EXPONENTIAL DIFFUSION TAIL WITH A SECOND JUNCTION

Setting and premises
- Backside-illuminated silicon SPAD. A neutral p-type layer of thickness L = 2 µm fills 0 < x < L.
- x = 0: depletion edge of the avalanche junction. An electron arriving here is counted at that instant.
- x = L: depletion edge of a second, reverse-biased junction. An electron arriving here is drained to a separate contact and is not counted.
- The passivated back face lies beyond the second junction, outside the neutral layer.
- In the layer: no field, no recombination, constant electron diffusion coefficient D. Assumed value: D = 30 cm²/s.
- One photon releases one electron at x = x₀, 0 < x₀ < L, at t = 0. n(x,t) is its probability density per unit length:
  ∂n/∂t = D ∂²n/∂x², n(x,0) = δ(x − x₀).
- Rate of counts: J(t) = D ∂n/∂x at x = 0, positive for flow out of the layer.

Wanted: the time constant τ of the late tail, J ∝ exp(−t/τ).

WRONG ATTEMPT (the answer below is false)
W1. The avalanche junction removes electrons: n(0,t) = 0.
W2. The back face is passivated, so no electron leaves on that side: ∂n/∂x = 0 at x = L.
W3. Try n = sin(kx) exp(−Dk²t). W1 holds; W2 needs cos(kL) = 0, so k = (2m+1)π/(2L), m = 0, 1, 2, …
W4. The smallest k decays slowest: k = π/(2L).
W5. Wrong result: τ_w = 1/(Dk²) = 4L²/(π²D) = 540 ps.

Symptom
Count the electrons. Let N(x) = ∫₀^∞ n dt. Since n → 0 at late times, integrating the diffusion equation over time gives
  D N″ = −δ(x − x₀).
So D N′ drops by 1 at x₀. W2 makes N′ = 0 for x > x₀, hence D N′(0) = 1.
- The avalanche junction collects every electron, even one released arbitrarily close to the second junction.
- The second junction collects none. This contradicts the premise that it drains each electron reaching it.

Faulty line
W2. Passivation blocks flow through the back face, but the neutral layer ends at the second depletion edge. That edge removes carriers, so the condition there is n = 0, not zero slope.

MENDED DERIVATION
1. Both edges remove electrons: n(0,t) = n(L,t) = 0.

2. With n = sin(kx) exp(−Dk²t), the far edge needs sin(kL) = 0:
  k = mπ/L, m = 1, 2, 3, …

3. Expand the initial δ in these sines. Since ∫₀^L sin²(mπx/L) dx = L/2,
  n = (2/L) Σ sin(mπx₀/L) sin(mπx/L) exp(−m²π²Dt/L²).

4. Take the slope at x = 0:
  J = (2πD/L²) Σ m sin(mπx₀/L) exp(−m²π²Dt/L²), t > 0.

5. The m = 1 coefficient is positive, because sin(πx₀/L) > 0 inside the layer. Relative to this term, term m decays as exp[−(m² − 1)π²Dt/L²]. The first term therefore sets the late tail:
  τ = L²/(π²D) = 135 ps.

6. Repeat the electron count. Now N(0) = N(L) = 0, so N is a triangle with its peak at x₀:
  N = x(1 − x₀/L)/D for x < x₀,
  N = x₀(1 − x/L)/D for x > x₀.
Avalanche junction: D N′(0) = 1 − x₀/L.
Second junction: −D N′(L) = x₀/L.
The shares add to 1, and the second junction's share tends to 1 as x₀ → L. The symptom is gone.

SIZE OF THE ERROR
Time constant: τ_w/τ = 4. The wrong tail is 405 ps too long in this model.

Late counts: integrate J from t to ∞. The probability of a count after t is
  right: Q = Σ [2/(mπ)] sin(mπx₀/L) exp(−m²t/τ), m = 1, 2, …
  wrong: Q_w = Σ [4/((2m+1)π)] sin((2m+1)πx₀/(2L)) exp(−(2m+1)²t/τ_w), m = 0, 1, …

Take x₀ = 1.5 µm and t = 1 ns. The first 20 terms of each sum give
  Q = 2.75 × 10⁻⁴,
  Q_w = 0.185.
The slip overstates the late counts by a factor of 673.

Step 5 of the mended derivation, where the first term sets the late tail, is illustrated by the probability of a count after t, plotted for x₀ = 1.5 µm, L = 2 µm and D = 30 cm²/s. On the logarithmic scale Q merges with its m = 1 term and then falls as a straight line with time constant τ. The late slope of the wrong result Q_w is four times shallower, so the two results move steadily apart.

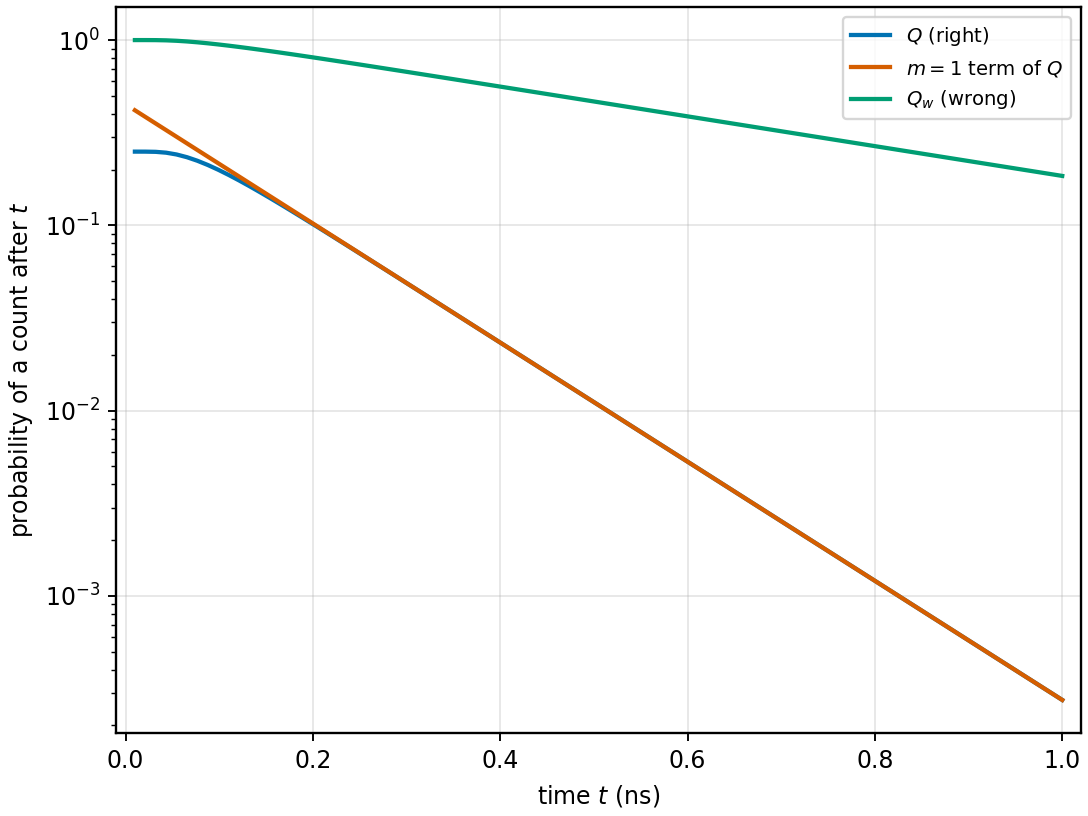

Total counts per released electron, same x₀:
  right: 1 − x₀/L = 0.250,
  wrong: 1.

WHEN THE REFLECTING RESULT HOLDS
Remove the second junction and let the neutral layer extend to the passivated face, now at x = L. With zero surface recombination, no electron crosses that face. Then ∂n/∂x = 0 at x = L is the right condition, and
  τ = 4L²/(π²D).

Rule for the far boundary, with the other premises unchanged:
- reflects electrons: 4L²/(π²D)
- removes electrons: L²/(π²D)